## Premises and conventions

Let $E(q)$ be the electronic energy of a molecule or complex on the Born–Oppenheimer surface of one fixed high-level recipe: method, basis sets, extrapolation formula and additive corrections are the same at every geometry. The nuclear repulsion is included and the zero-point vibrational energy is not. The column vector $q$ collects nonredundant internal coordinates, each scaled to a length, so overall translation and rotation are absent.

The following is assumed.

1. $q_0$ is a stationary point of $E$, so $\nabla E(q_0)=0$.
2. $E$ is four times continuously differentiable in a neighbourhood of $q_0$.
3. The Hessian $H_0=\nabla\nabla^{T}E(q_0)$ is nonsingular. At a minimum it is taken to be positive definite.
4. The single-point energy is evaluated at a reference geometry $q_1=q_0+d$, and the segment from $q_0$ to $q_1$ lies in that neighbourhood.

The geometry error is $d$, and the energy error is

$$\varepsilon = E(q_1)-E(q_0).$$

Both energies belong to the same surface, so $\varepsilon$ measures the effect of the geometry on that surface, and any constant error of the recipe cancels. Write $g=\nabla E(q_1)$ and $H_1=\nabla\nabla^{T}E(q_1)$ for the gradient and Hessian at the reference geometry. The third derivatives at $q_0$ enter through

$$T[u,v,w]=\sum_{ijk}\frac{\partial^3E}{\partial q_i\,\partial q_j\,\partial q_k}\bigg|_{q_0}u_iv_jw_k .$$

## The error in terms of the displacement

Restrict the energy to the segment by defining $\phi(t)=E(q_0+td)$ for $0\le t\le 1$. Taylor's theorem with integral remainder gives

$$\phi(1)=\phi(0)+\phi'(0)+\tfrac12\phi''(0)+\tfrac12\int_0^1(1-t)^2\phi'''(t)\,dt .$$

The chain rule gives $\phi'(0)=d^{T}\nabla E(q_0)=0$ and $\phi''(0)=d^{T}H_0d$. Hence

$$\varepsilon=\tfrac12 d^{T}H_0d+\tfrac12\int_0^1(1-t)^2\phi'''(t)\,dt. \tag{1}$$

The linear term has vanished because $q_0$ is stationary on the surface on which the single point is computed.

Suppose that the third derivative of $E$ along any unit direction has magnitude at most $M$ on the segment. Then $|\phi'''(t)|\le M\|d\|^3$. Since $\int_0^1(1-t)^2dt=\tfrac13$,

$$\left|\varepsilon-\tfrac12d^{T}H_0d\right|\le\tfrac16M\|d\|^3. \tag{2}$$

At a minimum, let $\lambda_{\min}>0$ be the smallest eigenvalue of $H_0$. Then $\tfrac12d^{T}H_0d\ge\tfrac12\lambda_{\min}\|d\|^2$, and (2) shows that $\varepsilon>0$ whenever $d\neq0$ and $M\|d\|<3\lambda_{\min}$. Within this range the single-point energy is too high, whatever the direction of the displacement.

Four continuous derivatives allow the cubic term to be separated:

$$\varepsilon=\tfrac12d^{T}H_0d+\tfrac16T[d,d,d]+O(\|d\|^4). \tag{3}$$

## The error in terms of the gradient

The displacement $d$ requires knowledge of $q_0$, whereas $g$ can be computed at the reference geometry. Expanding the gradient about $q_0$ gives

$$g=H_0d+s,\qquad s_i=\tfrac12\sum_{jk}\frac{\partial^3E}{\partial q_i\,\partial q_j\,\partial q_k}\bigg|_{q_0}d_jd_k+O(\|d\|^3).$$

Because $H_0$ is symmetric,

$$\tfrac12g^{T}H_0^{-1}g=\tfrac12d^{T}H_0d+d^{T}s+\tfrac12s^{T}H_0^{-1}s .$$

Here $d^{T}s=\tfrac12T[d,d,d]+O(\|d\|^4)$, and the last term is $O(\|d\|^4)$ because $s=O(\|d\|^2)$. Subtraction from (3) gives the cubic coefficient $\tfrac16-\tfrac12=-\tfrac13$:

$$\varepsilon=\tfrac12g^{T}H_0^{-1}g-\tfrac13T[d,d,d]+O(\|d\|^4). \tag{4}$$

The displacement and gradient forms therefore agree at second order, and their cubic terms have different coefficients.

The Hessian may instead be evaluated at $q_1$. It is nonsingular for sufficiently small $d$ by continuity. Expanding the gradient about $q_1$ and using $\nabla E(q_0)=0$ gives

$$g=H_1d-s',\qquad d^{T}s'=\tfrac12T[d,d,d]+O(\|d\|^4),\qquad s'=O(\|d\|^2).$$

Consequently

$$\tfrac12g^{T}H_1^{-1}g=\tfrac12d^{T}H_1d-d^{T}s'+O(\|d\|^4).$$

The Hessian varies along the segment so that $d^{T}H_1d=d^{T}H_0d+T[d,d,d]+O(\|d\|^4)$. The two cubic contributions on the right then cancel, leaving $\tfrac12d^{T}H_0d+O(\|d\|^4)$. With (3),

$$\varepsilon=\tfrac12g^{T}H_1^{-1}g+\tfrac16T[d,d,d]+O(\|d\|^4). \tag{5}$$

## The gradient in an additivity scheme

Let the reference geometry be a stationary point of a lower-level surface $E_L$, and write the high-level energy as

$$E(q)=E_L(q)+\Delta(q).$$

Since $\nabla E_L(q_1)=0$, the high-level gradient at the reference geometry is

$$g=\nabla\Delta(q_1).$$

To leading order the geometry error is $d=H_0^{-1}\nabla\Delta(q_1)$, and the energy error is

$$\varepsilon=\tfrac12\,\nabla\Delta(q_1)^{T}H_0^{-1}\nabla\Delta(q_1)+O(\|d\|^3). \tag{6}$$

A constant shift between the surfaces causes no geometry error, because it drops out of $\nabla\Delta$. If a counterpoise correction for superposition error is included in the single point but was omitted from the optimisation, its geometry dependence contributes to $\Delta$ and hence to $g$.

## Atomisation, binding and reaction energies

Define the electronic atomisation energy as

$$D_{\mathrm{at}}=\sum_A E_A-E(q_0),$$

where the atomic energies $E_A$ come from the same recipe. Atoms have no internal coordinates, so their energies carry no geometry error. Replacing $q_0$ by $q_1$ changes the result by

$$\delta D_{\mathrm{at}}=-\varepsilon=-\tfrac12d^{T}H_0d+O(\|d\|^3). \tag{7}$$

At a minimum the atomisation energy is biased low at second order in the geometry error.

For a complex XY, the binding energy relative to relaxed fragments is $D_b=E_X+E_Y-E_{XY}$. Its geometry error is

$$\delta D_b=\varepsilon_X+\varepsilon_Y-\varepsilon_{XY}.$$

If the fragments are at their own high-level minima, $\delta D_b=-\varepsilon_{XY}$. If they are displaced too, the three positive errors enter with different signs, and the sign of $\delta D_b$ depends on their sizes. The same holds for a reaction energy in which displaced molecules appear on both sides.

## Soft directions and saddle points

Let $v_i$ be orthonormal eigenvectors of $H_0$ with eigenvalues $\lambda_i$. Define $c_i=v_i^{T}d$ and $\gamma_i=v_i^{T}g$. The quadratic forms become

$$\tfrac12d^{T}H_0d=\tfrac12\sum_i\lambda_ic_i^2,\qquad
\tfrac12g^{T}H_0^{-1}g=\tfrac12\sum_i\frac{\gamma_i^2}{\lambda_i}. \tag{8}$$

For a given displacement, a soft direction with small positive $\lambda_i$ contributes less energy than a stiff one. For a given gradient component it contributes more, because the corresponding displacement, $\gamma_i/\lambda_i$ to leading order, is larger. To convert a gradient threshold into an estimate of the energy error, the force constants are therefore needed.

At a first-order saddle point one eigenvalue, $\lambda_1$, is negative and the others are positive. Its eigenvector $v_1$ is a direction of negative curvature. Equations (3) and (8) give

$$\varepsilon=-\tfrac12|\lambda_1|c_1^2+\tfrac12\sum_{i>1}\lambda_ic_i^2+O(\|d\|^3). \tag{9}$$

At second order, a displacement along $v_1$ lowers the single-point energy, while displacements along the other eigenvectors raise it. The sign of the total quadratic error depends on which contribution is larger. The error of a barrier height is $\varepsilon_{\mathrm{saddle}}-\varepsilon_{\mathrm{reactant}}$, so the reactant geometry enters its sign as well.

## Illustration: the intermolecular stretch of a water dimer

Consider a model dimer of two water molecules in a process gas. The molecules are rigid, their internal geometries are those of the relaxed monomers, and their relative orientation is fixed. The remaining coordinate is the intermolecular separation, with displacement $d$ from its high-level minimum. Let the model energy relative to that minimum be the Morse function

$$\varepsilon(d)=D_e\left(1-e^{-ad}\right)^2 .$$

The assumed parameters are a well depth $D_e=$ 200 meV and a range parameter $a=$ 1.6 Å$^{-1}$. The reference separation is assumed to be wrong by 0.05 Å, and both signs of the error are examined.

Differentiation gives

$$g=2D_ea\,e^{-ad}\left(1-e^{-ad}\right),\qquad
k_1=2D_ea^2\left(2e^{-2ad}-e^{-ad}\right),$$

where $k_1$ is the force constant at the reference separation. At the minimum the force constant is $k_0=2D_ea^2=$ 16.4 N/m, and the third derivative is $T=-6D_ea^3$. The one-coordinate forms of (3)–(5) then give the following values.

| Quantity | Separation too short | Separation too long |
|---|---:|---:|
| Gradient $g$ (meV/Å) | −57.7 | 45.4 |
| Model error $\varepsilon$ (meV) | 1.387 | 1.182 |
| $\tfrac12k_0d^2$ (meV) | 1.280 | 1.280 |
| $g^2/(2k_0)$ (meV) | 1.628 | 1.007 |
| $g^2/(2k_1)$ (meV) | 1.288 | 1.290 |
| $g^2/(2k_1)+\tfrac16Td^3$ (meV) | 1.391 | 1.187 |

Both displacements raise the energy. The quadratic displacement estimate is the same for both signs, whereas the cubic term, $-D_e(ad)^3$, is positive for compression and negative for extension. The gradient estimate with $k_0$ obeys

$$\frac{g^2}{2k_0}=e^{-2ad}\,\varepsilon ,$$

so it is too large for the short separation and too small for the long one. Adding the cubic term to the estimate with $k_1$ brings it closer to the model error than any of the three quadratic estimates, for either sign of $d$.

How do the estimates depart from the model error as the displacement grows? The figure shows them with the model error $\varepsilon$ against $d$, for $D_e=$ 200 meV and $a=$ 1.6 Å$^{-1}$. All the curves merge near the minimum; farther out the three quadratic estimates separate from $\varepsilon$ on both sides, while the estimate with the cubic term stays closest to it.

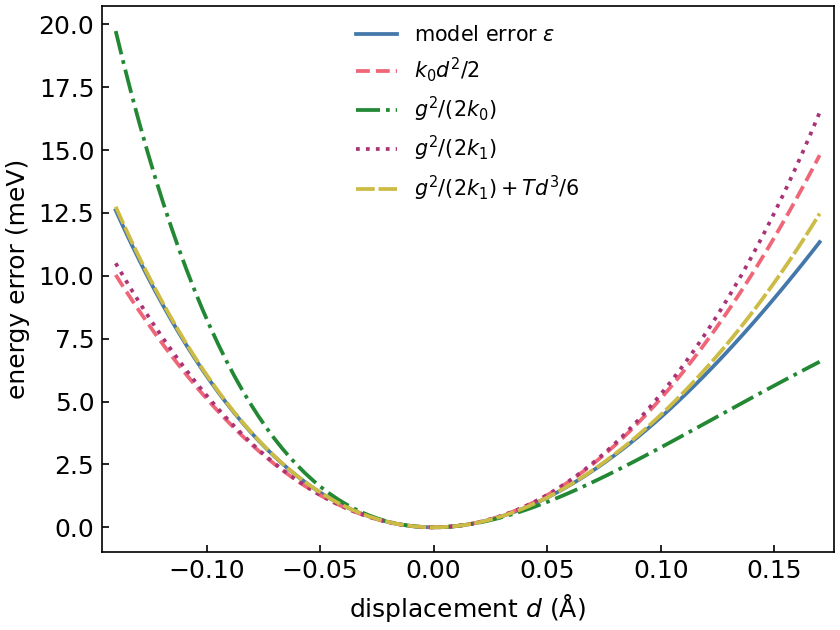

Since the monomers carry no geometry error, the binding energy falls from 200 meV to 198.6 meV at the short separation and to 198.8 meV at the long one. The atomisation energy of the dimer is lowered by the same amounts, 1.39 meV and 1.18 meV, as (7) requires.